The Movre–Pichler 0g⁻ well from two states

Problem. Two identical alkali atoms, one in an s level and one in a p level, lie a distance R apart. Find and solve the smallest model of their purely long-range 0g⁻ well, and compare it with the whole s + p manifold. For a model dimer of the Cs₂ kind, locate the well relative to the Le Roy radius.

Premises

The nuclei A and B are fixed on the z axis. Each atom has one valence electron, with one s orbital and three p orbitals p_m, oriented alike on both atoms. Condon–Shortley phases are used, and angular momenta are in units of ħ. The electron clouds do not overlap. The Hamiltonian is restricted to the 24 states with one excitation (2 atoms × 3 p orbitals × 4 spin states), and the atoms interact by the unretarded dipole–dipole term V.

The P₃/₂ level lies Δ > 0 above P₁/₂. With energies measured from the S₁/₂ + P₃/₂ limit,

H = (2Δ/3)(l_A·s_A + l_B·s_B) − Δ/3 + V,
V = (d_A·d_B − 3 d_Az d_Bz)/(4πε₀R³),

where l, s and d are the orbital, spin and dipole operators. Define C₃ = |⟨s|d_z|p_z⟩|²/(4πε₀) and x = C₃/R³.

1. Basis

V passes the excitation from one atom to the other and conserves m. With atom A written first, the combination (|p_m s⟩ + |s p_m⟩)/√2 has V = −2x for m = 0 and V = +x for m = ±1. Multiply it by a triplet spin function of projection M and call the product |m, M⟩.

Inversion swaps the atoms and changes the sign of the p orbital. Restoring the electron order in the antisymmetric orbital function of a triplet changes the sign again, so these states are g. The difference combinations are g when their spin is singlet.

Four g states therefore have Ω = m + M = 0: three triplets and one singlet. Reflection in the xz plane leaves this singlet unchanged and takes |m, −m⟩ into −|−m, m⟩. The odd states, of symmetry 0g⁻, are

|Π⟩ = (|1, −1⟩ + |−1, 1⟩)/√2, from ³Πg,
|Σ⟩ = |0, 0⟩, from ³Σg⁺.

A single fixed state would have an energy linear in x, with no minimum. This pair is thus the smallest basis for a well.

2. Matrix

Between triplet states each spin acts as S/2, with S = s_A + s_B. The spin–orbit part becomes (Δ/3)(L·S − 1), with L = l_A + l_B. From L·S = L_zS_z + (L₊S₋ + L₋S₊)/2, the diagonal elements of L·S are −1 for Π and 0 for Σ, and the coupling is √2. Hence

H_ΠΠ = x − 2Δ/3,
H_ΣΣ = −2x − Δ/3,
H_ΠΣ = H_ΣΠ = √2 Δ/3.

The trace is −(Δ + x) and the determinant is Δx − 2x², so

E² + (Δ + x)E + Δx − 2x² = 0,

E± = [−(Δ + x) ± √Q]/2, with Q = Δ² − 2Δx + 9x².

At x = 0 the roots are 0 and −Δ, the two fine-structure limits.

3. The well

The upper root has

dE₊/dx = [(9x − Δ)/√Q − 1]/2,
d²E₊/dx² = 4Δ²/Q^(3/2) > 0.

The slope vanishes when √Q = 9x − Δ. Squaring gives 72x² = 16Δx, and x = 0 fails the unsquared equation. The minimum is therefore at x_e = 2Δ/9, where √Q = Δ and E₊ = −Δ/9:

R_e = (9C₃/(2Δ))^(1/3), D_e = Δ/9.

The curve crosses zero on its inner wall at x = Δ/2, that is, at R₀ = (2C₃/Δ)^(1/3). Since dx/dR = −3x/R, the force constant is

k = (4/Δ)(3x_e/R_e)² = 16D_e/R_e².

For reduced mass μ the harmonic quantum is ħω = (4ħ/R_e)√(D_e/μ).

Let w be the Π weight of the upper state. The Hellmann–Feynman theorem gives dE₊/dx = w − 2(1 − w) = 3w − 2. At infinite separation w = 1/3, and the force is attractive at long range. As R decreases, w grows. At w = 2/3 the Π repulsion balances the Σ attraction, so both walls of the well come from V.

4. Comparison with the general statement

In the whole manifold, H/Δ depends on R and C₃ through x/Δ alone. Any well among its curves therefore has a depth proportional to Δ and independent of C₃, at a distance proportional to (C₃/Δ)^(1/3).

H conserves Ω, inversion parity and, for Ω = 0, reflection parity. It therefore does not couple Π and Σ to the other 22 states, and E₊ is an eigenvalue of the full problem at every R. The two-state factors 1/9 and (9/2)^(1/3) hold for the 0g⁻ well for all positive C₃ and Δ.

As a check, numerical diagonalisation of the 24 × 24 matrix at x = 2Δ/9 gives −0.111111 Δ for the 14th level from the bottom, in agreement with −Δ/9.

5. Numbers

Energies are quoted as wavenumbers; a₀ is the bohr and E_h the hartree. Assume for the model Δ = 550 cm⁻¹, C₃ = 10 E_h a₀³, and root-mean-square orbital radii r_s = 6 a₀ and r_p = 8 a₀. The atomic mass is given as 132.905 amu, and μ is half of it. The model yields

R_e = 26.2 a₀ = 1.39 nm,
D_e = 61.1 cm⁻¹,
R₀ = 20.0 a₀,
ħω = 1.61 cm⁻¹.

Doubling C₃ moves the minimum to 33.0 a₀ and leaves the depth unchanged.

Take the premise of no overlap to mean that R exceeds the Le Roy radius,

R_LR = 2(r_s + r_p) = 28 a₀.

The minimum meets this condition when

Δ < 9C₃/(2R_LR³) = 450 cm⁻¹.

The assumed splitting exceeds this bound, and R_e/R_LR = 0.935. For this model the premise covers the outer branch down to R_LR, where E₊ = −59.2 cm⁻¹, or 97% of the full depth. The minimum and the inner wall of the two-state curve lie inside the Le Roy radius.

How much of the shape of the well does the premise of no overlap cover? The plot shows E₊ against R for Δ = 550 cm⁻¹ and C₃ = 10 E_h a₀³, with R_e, R_LR and the level −D_e marked. The long attractive branch to the right of R_LR = 28 a₀ comes close to the full depth, but the turn at R_e = 26.2 a₀ and the steep rise through zero at R₀ = 20.0 a₀ both lie to the left, where the premise no longer holds.

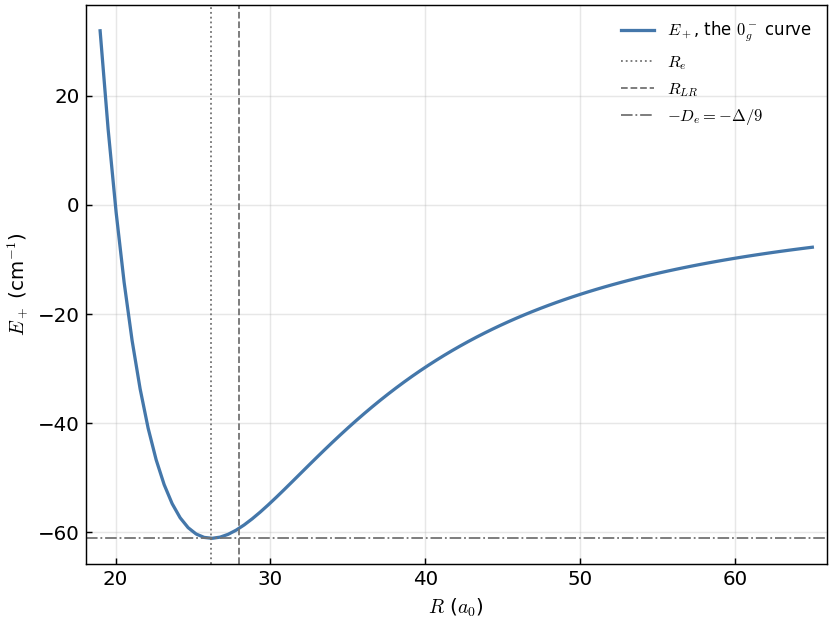

